# Constant fragment desorption in the bistability window of a metal surface

## The window and its premises

Ligand fragments and O$_2$ compete for the sites of a metal surface. Let $v$ be the carbon-free fraction of sites and $1-v$ the fraction covered by fragments. The balance is

$$\frac{dv}{dt}=-a\,v+b\,v^2+d\,(1-v),\qquad 0\le v\le 1 .$$

The premises are as follows.

- A fragment takes one free site, at rate $a$ per free site.
- O$_2$ dissociates on a pair of free sites. Sites are occupied at random, so a pair is free with probability $v^2$. The oxygen removes fragments at once, and $b$ counts the sites freed, with the stoichiometry of the oxidation included.
- A fragment desorbs with the rate constant $d<b$, whatever the coverage.
- Surplus oxygen leaves no coverage behind. At $v=1$ the removal is therefore limited to the fragments that arrive, and the surface stays at $v=1$ as long as $a<b$. This is the burning state.

For $v>0$ the balance can be written as

$$\frac{dv}{dt}=v\,[A(v)-a],\qquad A(v)=b\,v+\frac{d\,(1-v)}{v}.$$

The surface becomes cleaner where $A(v)>a$ and dirtier where $A(v)<a$. The function $A$ diverges at $v\to0$, equals $b$ at $v=1$, and is convex, since $A''=2d/v^3>0$. Setting $A'=b-d/v^2$ to zero puts its minimum at

$$v=r,\qquad r=\sqrt{d/b}<1,\qquad A(r)=2\sqrt{bd}-d .$$

If $a$ lies between this minimum and $b$, the line $A=a$ is crossed twice. The crossing at smaller $v$ is stable and is the poisoned state. The other crossing is unstable, and every surface that starts above it moves to $v=1$. Poisoned and burning states thus coexist for

$$2\sqrt{bd}-d<a<b .$$

Below the window $A(v)>a$ at every $v$ between 0 and 1, and at $v=0$ the balance gives $dv/dt=d>0$. Every initial surface then cleans itself. Above the window one crossing remains, and it is the poisoned state. The width of the window is $(\sqrt b-\sqrt d)^2=b(1-r)^2$.

## Where constant desorption enters

The assumption examined here is the third premise: $d$ does not depend on coverage. It enters through the second term of $A$, which fixes the lower edge. At that edge the fragment coverage is $1-r$. For small $r$ the edge therefore belongs to a crowded surface, and a rate constant that refers to an isolated fragment is used far from its reference coverage.

Let the fragments repel one another. In a mean-field description, the other fragments raise the energy of an adsorbed fragment by $w(1-v)$, where $w\ge0$ is the rise in a full layer. Let the transition state for desorption keep its energy. The barrier then falls by $w(1-v)$, and

$$d\;\longrightarrow\; d\,e^{x(1-v)},\qquad x=\frac{w}{k_{\mathrm B}T}.$$

Here $d$ is the rate constant of an isolated fragment. Random occupation and the constants $a$ and $b$ are retained, so the change is confined to desorption:

$$A(v,x)=b\,v+\frac{d\,(1-v)}{v}\,e^{x(1-v)} .$$

## The structure of the window survives

The slope of the new function is

$$\frac{\partial A}{\partial v}=b-d\,e^{x(1-v)}\left[\frac{1}{v^2}+\frac{x(1-v)}{v}\right].$$

For $x\ge0$ the exponential does not increase with $v$, and the bracket decreases with $v$. Both are positive, so their product decreases and the slope grows steadily with $v$. It runs from $-\infty$ at $v\to0$ to $b-d>0$ at $v=1$. Hence $A$ still has one minimum between 0 and 1, and the earlier argument applies unchanged.

The upper edge remains $a=b$, because $A(1,x)=b$ for every $x$: no fragments are present there to repel one another. The lower edge is the minimum value $a_{\mathrm L}(x)$ of $A$. It lies below $b$, so repulsion of any strength leaves a window open within this model.

## First correction to the lower edge

Let $v_*(x)$ be the position of the minimum, so that $a_{\mathrm L}(x)=A(v_*(x),x)$. Differentiation gives

$$\frac{da_{\mathrm L}}{dx}=\frac{\partial A}{\partial v}\,\frac{dv_*}{dx}+\frac{\partial A}{\partial x}
=\frac{\partial A}{\partial x}=\frac{d\,(1-v_*)^2}{v_*}\,e^{x(1-v_*)},$$

because $\partial A/\partial v$ vanishes at the minimum. The shift of the minimum does not contribute at first order. At $x=0$, $v_*=r$ and $d=br^2$, which yields

$$a_{\mathrm L}=2\sqrt{bd}-d+x\,b\,r(1-r)^2+O(x^2).$$

Repulsion raises the lower edge. It enlarges the range of supply in which every surface cleans itself, at the expense of the bistable range. The width of the window becomes

$$b-a_{\mathrm L}=b(1-r)^2\,[\,1-r\,x+O(x^2)\,],$$

so the fractional loss of width is $rx$ at first order. Relative to the edge itself, the shift is $x(1-r)^2/(2-r)$.

The next term needs the first-order motion of the minimum. Expanding $\partial A/\partial v=0$ about $v=r$ gives

$$v_*=r+\frac{x\,r(1-r^2)}{2}+O(x^2).$$

Inserting this in $A$ and collecting terms in $x^2$ gives the second-order contribution

$$\frac{x^2\,b\,r(1-r)^2\,(1-4r-r^2)}{4}.$$

It is positive for $r<\sqrt5-2$. Its ratio to the first correction is $x(1-4r-r^2)/4$.

## Size for acetylacetonate residues on rhodium

Consider a model of acetylacetonate residues and O$_2$ on rhodium at 500 K, with each residue counted as one fragment. The assumed rate constants are $b=$ 1 s$^{-1}$ and $d=$ 0.01 s$^{-1}$, and the assumed full-layer repulsion is $w=$ 20 meV. The numbers below are results of this model. They follow from $r=$ 0.10 and $x=$ 0.464.

With constant desorption, the lower edge is at 0.190 s$^{-1}$. The first correction adds 0.0376 s$^{-1}$, which is 19.8 % of the uncorrected edge. The second-order term adds 0.00257 s$^{-1}$. Minimising $A(v,x)$ numerically, without expansion in $x$, gives an edge at 0.2301 s$^{-1}$.

The window itself loses 4.64 % of its width at first order and 4.95 % in the numerical minimisation. The same repulsion thus has a larger relative effect on the position of the lower edge than on the width of the window.

Two further assumed values of $w$ show how the shift grows. All edges are in s$^{-1}$.

| $w$ / meV | $x$ | Edge to first order | Edge by minimisation |
|---:|---:|---:|---:|
| 10 | 0.232 | 0.2088 | 0.2094 |
| 20 | 0.464 | 0.2276 | 0.2301 |
| 40 | 0.928 | 0.2652 | 0.2744 |

## A supply rate for which the prediction changes

Take a fragment supply $a=$ 0.21 s$^{-1}$ and the middle row of the table. This supply lies above the uncorrected edge and below the corrected one.

With constant desorption, the steady states below $v=1$ are the roots of $bv^2-(a+d)v+d=0$:

$$v_\pm=\frac{a+d\pm\sqrt{(a+d)^2-4bd}}{2b}.$$

They lie at $v_-=$ 0.0642 and $v_+=$ 0.156. A surface that starts fully covered, at $v=0$, approaches $v_-$ and remains poisoned.

With repulsion, $dv/dt$ is positive throughout, and the same surface reaches $v=1$ after the finite time

$$t_{\mathrm c}=\int_0^1\frac{dv}{b\,v^2-a\,v+d\,(1-v)\,e^{x(1-v)}} ,$$

which evaluates to 54.4 s. For this supply, dropping the assumption changes the final state of the surface as well as the position of an edge.

The comparison of $A$ with the supply $a$ decides whether the surface can stay poisoned, and the figure shows it near the minimum of $A$, for $b=$ 1 s$^{-1}$, $d=$ 0.01 s$^{-1}$ and $a=$ 0.21 s$^{-1}$, with constant desorption and with a repulsion of $w=$ 20 meV at 500 K. The curve for constant desorption dips below the supply line between $v_-$ and $v_+$. With repulsion the whole curve lies above the line, and both crossings are gone.

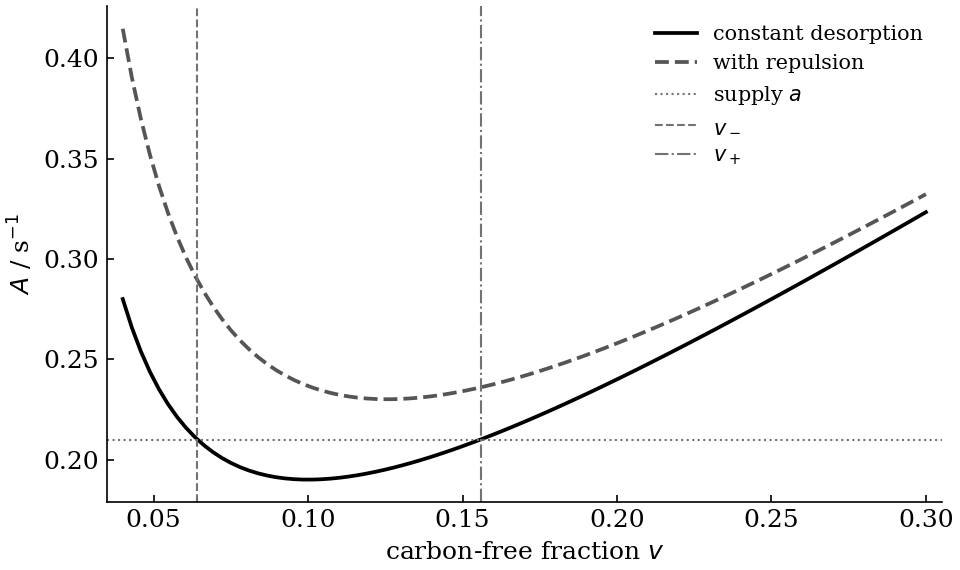

## The reference coverage of the desorption constant

The size and sign of the correction depend on the coverage at which the desorption constant is specified. Let $d_0$ be its value at fragment coverage $\theta_0$, so that $d_0=d\,e^{x\theta_0}$, and let $r_0=\sqrt{d_0/b}<1$. Then

$$A(v,x)=b\,v+\frac{d_0(1-v)}{v}\,e^{x(1-v-\theta_0)} .$$

Repeating the first-order step at fixed $d_0$ gives

$$a_{\mathrm L}=2\sqrt{bd_0}-d_0+x\,b\,r_0(1-r_0)(1-r_0-\theta_0)+O(x^2).$$

The choice $\theta_0=0$ recovers the isolated-fragment result. For a constant specified on a full layer, $\theta_0=1$, the correction is $-x\,b\,r_0^2(1-r_0)$ and lowers the edge. It vanishes at first order when $\theta_0=1-r_0$, which is the coverage at the uncorrected edge.

In the model with $w=$ 20 meV, the full-layer constant is 0.0159 s$^{-1}$. Used as if it held at all coverages, it puts the lower edge at 0.2363 s$^{-1}$. The first correction is then −0.00645 s$^{-1}$, which brings the edge to 0.2299 s$^{-1}$. This correction is smaller in magnitude than the one for the isolated-fragment constant, because the full layer is closer in coverage to the edge.

The constant-desorption formula for the window can therefore be kept at first order in $w/k_{\mathrm B}T$ if $d$ is specified at the coverage $1-\sqrt{d/b}$. With the isolated-fragment constant, the lower edge needs the added term $x\,b\,r(1-r)^2$.